# The Fick–Jacobs equation and diffusion in a corrugated channel

## Premises

**Student:** Between the walls of a corrugated channel a colloid feels no force. How can its motion along the channel obey an equation that contains a potential?

**Lecturer:** The potential appears when we integrate out the transverse coordinates. We start from four premises.

1. A single colloid performs overdamped Brownian motion in a fluid at rest at temperature $T$. There is no external force, and the diffusion coefficient $D$ is isotropic and independent of position.
2. The region accessible to its centre is $|y|<w(x)/2$, $0<z<H$, with $w$ smooth and positive and $H$ constant. The section is $A(x)=Hw(x)$.
3. The walls reflect: no probability flows through them.
4. The width has a typical value $w_0$ and varies over a length $L$, with $\varepsilon=w_0/L\ll1$. We seek densities that vary along the channel over lengths of order $L$ and times of order $L^2/D$, as a series in $\varepsilon^2$.

Integrating the diffusion equation over $z$ removes the $z$ derivatives, because the flux vanishes at floor and ceiling. The remaining density $p(x,y,t)$ obeys

$$\partial_t p=D\left(\partial_x^2p+\partial_y^2p\right).\tag{1}$$

A prime will mean $d/dx$. The outward normals of the side walls point along $(-w'/2,\pm1)$, so premise 3 reads

$$\partial_y p=\pm\tfrac12 w'\,\partial_x p\quad\text{at }y=\pm w/2.\tag{2}$$

We want an equation for $P(x,t)=\int_{-w/2}^{w/2}p\,dy$.

## Eliminating the transverse coordinate

**Student:** Then integrate (1) over $y$. Why do you need premise 4?

**Lecturer:** Mark the values at the two walls by $\pm$. Condition (2) gives

$$\int\partial_y^2p\,dy=\tfrac12w'\left(\partial_xp|_++\partial_xp|_-\right).$$

By Leibniz's rule this is the boundary term that completes $\int\partial_x^2p\,dy$ to $\partial_x\int\partial_xp\,dy$. Hence

$$\partial_tP=-\partial_xJ,\qquad J=-D\int_{-w/2}^{w/2}\partial_xp\,dy.\tag{3}$$

The current $J$ still contains the transverse profile of $p$. Premise 4 will determine that profile.

**Student:** If you are going to make it flat, I object. A flat profile has $\partial_yp=0$, which contradicts (2) wherever a wall slopes and a current flows.

**Lecturer:** The expansion shows at which order the profile must bend. Put $X=x/L$, $Y=y/w_0$, $\tau=Dt/L^2$ and $W=w/w_0$, and write $W_X=dW/dX$. Equations (1) and (2) become

$$\partial_Y^2p=\varepsilon^2\left(\partial_\tau p-\partial_X^2p\right),\qquad \partial_Yp=\pm\tfrac12\varepsilon^2W_X\,\partial_Xp\quad\text{at }Y=\pm W/2.$$

Insert $p=p_0+\varepsilon^2p_1+\dots$ At order zero, $p_0$ is linear in $Y$ with zero slope at the walls, so $p_0=c(X,\tau)$ is flat. At order $\varepsilon^2$,

$$\partial_Y^2p_1=\partial_\tau c-\partial_X^2c,\qquad \partial_Yp_1=\pm\tfrac12W_X\,\partial_Xc\quad\text{at }Y=\pm W/2.$$

Integrate the first equation across the channel and use the second:

$$W\left(\partial_\tau c-\partial_X^2c\right)=W_X\,\partial_Xc,\qquad\text{that is,}\qquad W\partial_\tau c=\partial_X\left(W\partial_Xc\right).\tag{4}$$

When (4) holds, the solution is

$$p_1=\frac{W_X}{2W}\,Y^2\,\partial_Xc+g(X,\tau),$$

with $g$ undetermined at this order. This parabola supplies the slope at the walls that you missed, and (4) is the condition for it to exist.

To leading order $P=wc$. Restoring the units, and using $A=Hw$ with constant $H$, turns (4) into the **Fick–Jacobs equation**

$$\boxed{\;\partial_tP=\partial_x\left[DA\,\partial_x\frac{P}{A}\right]\;}\tag{5}$$

**Student:** But I can release the colloid next to one wall, and then $p$ is not flat even at order zero.

**Lecturer:** On the shorter time scale $w_0^2/D$, the leading order of (1) and (2) is $\partial_tp=D\partial_y^2p$ at fixed $x$, with zero slope at the walls. Its modes $\cos[n\pi(y/w+\tfrac12)]$ decay at the rates $n^2\pi^2D/w^2$, and the mode $n=0$ is the flat profile $P/w$. The longest decay time is

$$t_\perp=\frac{w_{\max}^2}{\pi^2D},\tag{6}$$

which is of order $\varepsilon^2L^2/D$. This is what fast transverse equilibration means, and (5) describes times $t\gg t_\perp$.

**Student:** You wrote $A$, yet the derivation used a planar channel. Does (5) hold for a round tube?

**Lecturer:** Take a tube of radius $R(x)$. Scale the radial coordinate by a typical radius $R_0$, call the result $\rho$, and put $B=R/R_0$ and $\varepsilon=R_0/L$. The problem at order $\varepsilon^2$ is now

$$\frac1\rho\,\partial_\rho\left(\rho\,\partial_\rho p_1\right)=\partial_\tau c-\partial_X^2c,\qquad \partial_\rho p_1=B_X\,\partial_Xc\quad\text{at }\rho=B.$$

Multiplying by $\rho$ and integrating from $0$ to $B$ gives $\tfrac12B^2(\partial_\tau c-\partial_X^2c)=BB_X\partial_Xc$. This is (4) with $B^2$ in place of $W$, so (5) holds with $A=\pi R^2$.

## The entropic potential

**Student:** I still see no potential.

**Lecturer:** Expand $A\,\partial_x(P/A)=\partial_xP-PA'/A$ and define, with an arbitrary reference area $A_0$,

$$U(x)=-k_BT\ln\frac{A(x)}{A_0}.$$

The current in (5) becomes

$$J=-D\,\partial_xP-\frac{D}{k_BT}\,U'P.$$

This is the Smoluchowski current for a particle of mobility $D/k_BT$ in the potential $U$. We have $U=-TS$, where $S=k_B\ln(A/A_0)$ is the entropy of the transverse positions available at $x$. Zero current means $P\propto e^{-U/k_BT}\propto A$, a uniform density throughout the channel.

**Student:** Then $-U'$ is a force. What exerts it?

**Lecturer:** The walls. In the planar channel the density $c$ exerts the ideal osmotic force $k_BTc$ per unit length of wall. The two walls react along their inward normals, with a total $x$ component $k_BTc\,w'\,dx$ on a slice of thickness $dx$. Dividing by the probability $cw\,dx$ of being in the slice gives $k_BTw'/w=-U'$.

## The effective diffusion coefficient

**Student:** In a periodic channel that force averages to zero over a period. Why should it change the spreading?

**Lecturer:** Let us calculate the variance. Let $A$ have period $L$, and let the initial distribution be localized. Write $\langle f\rangle=L^{-1}\int_0^Lf\,dx$ for an average over a period and $E[f]=\int fP\,dx$ for an expectation value. Define

$$D_{\rm eff}=\lim_{t\to\infty}\frac{\operatorname{Var}x}{2t}.$$

Multiply (5) by a function $f(x)$ and integrate twice by parts, with $P$ vanishing at infinity:

$$\frac{d}{dt}E[f]=D\,E\!\left[\frac{(Af')'}{A}\right].\tag{7}$$

Now choose a coordinate for which the right side vanishes:

$$\xi(x)=\frac{1}{\langle1/A\rangle}\int_0^x\frac{d\bar x}{A(\bar x)}.$$

Since $A\xi'$ is constant, $E[\xi]$ is constant in time. For $f=\xi^2$ we have $(Af')'/A=2\xi'^2$, so (7) gives

$$\frac{d}{dt}\operatorname{Var}\xi=2D\,E[\xi'^2].\tag{8}$$

**Student:** To evaluate that you need $P$, and on an infinite line $P$ keeps spreading. You cannot insert an equilibrium distribution.

**Lecturer:** Because $\xi'^2$ is periodic, it suffices to know the folded density $\tilde P(x,t)=\sum_nP(x+nL,t)$. It obeys (5) on one period with periodic boundary conditions, and it is normalized there. Put $u=\tilde P/A-1/(L\langle A\rangle)$. Then $\int_0^LAu\,dx=0$ and $A\,\partial_tu=D\,\partial_x(A\,\partial_xu)$, and one integration by parts gives

$$\frac{d}{dt}\int_0^LAu^2\,dx=-2D\int_0^LA\,(\partial_xu)^2\,dx.$$

For smooth positive $A$ and a function of zero weighted mean, the Poincaré inequality bounds the integral on the right from below by a positive multiple of the one on the left. So $u$ decays exponentially in the mean square, $\tilde P\to A/(L\langle A\rangle)$, and

$$E[\xi'^2]\to\frac{\langle A\xi'^2\rangle}{\langle A\rangle}=\frac{1}{\langle A\rangle\langle1/A\rangle}.$$

**Student:** That gives the variance of $\xi$. I asked about $x$.

**Lecturer:** By construction $\xi(x+L)=\xi(x)+L$, so $\xi-x$ is periodic and bounded. The standard deviations of $\xi$ and $x$ differ by at most $\max|\xi-x|$, while that of $\xi$ grows as $\sqrt t$. Both variances therefore have the same limiting ratio to $t$, and (8) yields the **Lifson–Jackson formula**

$$\boxed{\;D_{\rm eff}=\frac{D}{\langle A\rangle\langle1/A\rangle}\;}\tag{9}$$

The Cauchy–Schwarz inequality gives $1=\langle A^{1/2}A^{-1/2}\rangle^2\le\langle A\rangle\langle1/A\rangle$, strictly so unless $A$ is constant. Any periodic variation of the section thus slows the spreading, although the force averages to zero.

## Sinusoidal walls

**Student:** Do a planar channel and a tube with the same wall profile give the same result?

**Lecturer:** No, because the section is linear in $w$ and quadratic in $R$. Take the profile $1+a\sin kx$, with $k=2\pi/L$ and $0\le a<1$. For $b>a$, the substitution $v=\tan(\theta/2)$ gives

$$I(b)=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{b+a\sin\theta}=\frac1\pi\int_{-\infty}^{\infty}\frac{dv}{bv^2+2av+b}=\frac1{\sqrt{b^2-a^2}}.$$

For the planar channel $w=w_0(1+a\sin kx)$ we have $\langle w\rangle=w_0$ and $\langle1/w\rangle=I(1)/w_0$. The depth cancels in (9), leaving

$$D_{\rm eff}^{\rm planar}=D\sqrt{1-a^2}.\tag{10}$$

For the tube $R=R_0(1+a\sin kx)$ we have $\langle R^2\rangle=R_0^2(1+a^2/2)$. Also, $R_0^2\langle R^{-2}\rangle$ equals $-dI/db$ at $b=1$, which is $(1-a^2)^{-3/2}$. Hence

$$D_{\rm eff}^{\rm tube}=D\,\frac{(1-a^2)^{3/2}}{1+a^2/2}.\tag{11}$$

## The error at finite slope

**Student:** All this is leading order in $\varepsilon$. How wrong is (10) for a given channel?

**Lecturer:** We can bound the long-time coefficient $D_{\rm 2D}$ of the full problem (1) and (2), without premise 4. Among functions $f(x,y)$ with $f-x$ periodic, let $\chi$ minimize $\int|\nabla f|^2$ over one cell of the channel. By Dirichlet's principle, $\chi$ is harmonic and has zero normal derivative at the walls.

Green's identity then shows that $E[\chi]$ is constant and that $d\operatorname{Var}\chi/dt=2D\,E[|\nabla\chi|^2]$, with expectations now taken over $p$. The folded density becomes uniform by the same Poincaré argument, and $\chi-x$ is bounded. Since the cell has area $L\langle w\rangle$,

$$D_{\rm 2D}=\frac{D}{L\langle w\rangle}\int_{\rm cell}|\nabla\chi|^2\,dx\,dy.$$

The trial function $f=\xi(x)$ in place of $\chi$ reproduces (9). Because $\chi$ is the minimizer, $D_{\rm 2D}\le D_{\rm eff}$.

**Student:** An upper bound leaves room for a much smaller true value.

**Lecturer:** For a lower bound take the vector field

$$\mathbf j=\left(\frac1w,\;\frac{yw'}{w^2}\right).$$

It is periodic, has zero divergence, is tangent to the walls and carries unit flux through each section. As $\chi$ increases by $L$ across a cell, the divergence theorem gives $\int_{\rm cell}\mathbf j\cdot\nabla\chi=L$. The Cauchy–Schwarz inequality then gives $\int|\nabla\chi|^2\ge L^2/\int|\mathbf j|^2$. Integration over $y$ yields $\int_{\rm cell}|\mathbf j|^2=L\langle(1+w'^2/12)/w\rangle$, so

$$\frac{D}{\langle w\rangle\left\langle(1+w'^2/12)/w\right\rangle}\le D_{\rm 2D}\le\frac{D}{\langle w\rangle\langle1/w\rangle}.$$

For the sinusoid write $\sigma=\sqrt{1-a^2}$. Averaging the identity

$$\frac{a^2\cos^2\theta}{1+a\sin\theta}=1-a\sin\theta-\frac{\sigma^2}{1+a\sin\theta}$$

gives $\langle w'^2/w\rangle=k^2w_0(1-\sigma)$. Therefore

$$\frac{D\sigma}{1+\delta}\le D_{\rm 2D}\le D\sigma,\qquad\delta=\frac{(kw_0)^2}{12}\,\sigma(1-\sigma).\tag{12}$$

Under premises 1 to 3, formula (10) exceeds $D_{\rm 2D}$ by a fraction of at most $\delta$, which is of order $\varepsilon^2$.

## A colloid in a planar microfluidic channel

**Student:** What do these formulas give for a definite channel?

**Lecturer:** Let the accessible width have mean $w_0$ = 4 µm, relative amplitude $a$ = 0.8 and period $L$ = 40 µm, so that $\varepsilon$ = 0.100. Let $T$ = 300 K. For a model colloid assume a sphere of radius $r_c$ = 0.25 µm in a fluid of assumed viscosity $\eta$ = 0.001 Pa s. As the constant $D$ of premise 1 we adopt the Stokes–Einstein value for a no-slip sphere in unbounded fluid, $D=k_BT/(6\pi\eta r_c)$. The results for this model are:

| Quantity | Formula | Value |
|---|---|---|
| Free diffusion coefficient | $D$ | 0.879 µm²/s |
| Narrowest width | $w_0(1-a)$ | 0.80 µm |
| Greatest width | $w_0(1+a)$ | 7.2 µm |
| Entropic barrier | $\ln[(1+a)/(1-a)]\,k_BT$ | 2.20 $k_BT$ |
| Effective diffusion coefficient | $D\sqrt{1-a^2}$ | 0.527 µm²/s |
| Transverse relaxation time | $w_{\max}^2/(\pi^2D)$ | 5.98 s |
| Time scale for spreading over a period | $L^2/(2D_{\rm eff})$ | 1520 s |

The transverse relaxation time is less than a hundredth of the time scale for spreading over a period. Equation (12) gives $\delta$ = 0.0079, which places $D_{\rm 2D}$ between 0.523 and 0.527 µm²/s. The Fick–Jacobs equation thus predicts that the corrugation reduces the colloid's long-time diffusion coefficient to 0.60 of its free value, and this prediction lies within one percent of the model's full two-dimensional result.

The relative amplitude $a$ is varied in the figure, which shows $D_{\rm eff}/D$ falling from one toward zero, faster for the tube (11) than for the planar channel (10): at the marked value $a$ = 0.8 the ratios are 0.16 and 0.60. With $w_0$ = 4 µm and $L$ = 40 µm, the lower bound in (12) almost coincides with the planar curve at every amplitude. Shortening the period to 8 µm at the same $w_0$ opens a visible gap between the two bounds, within which $D_{\rm 2D}/D$ must lie.

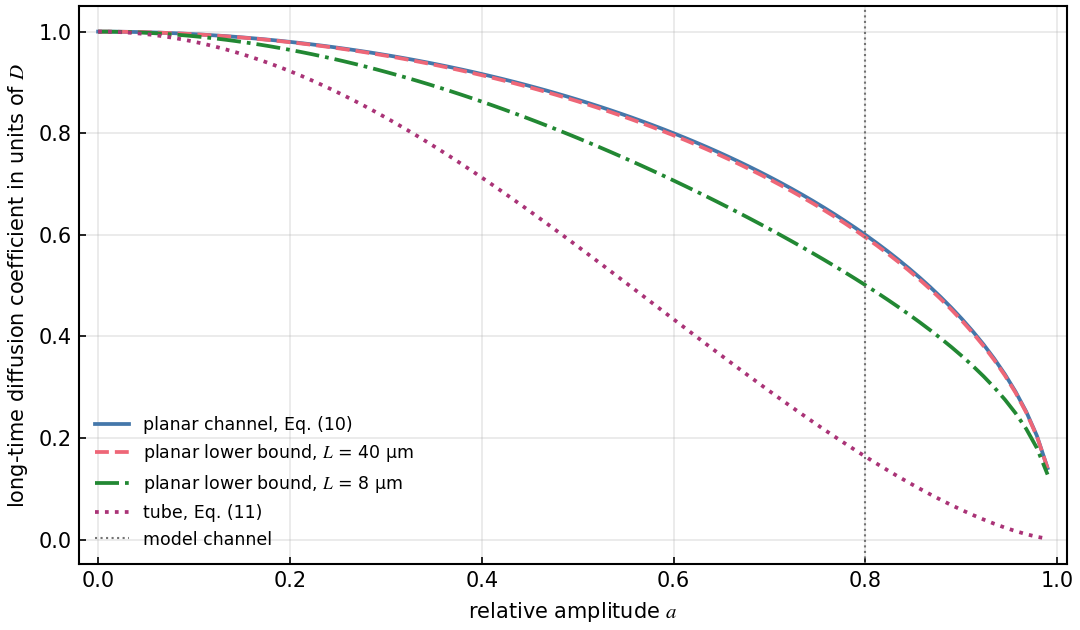

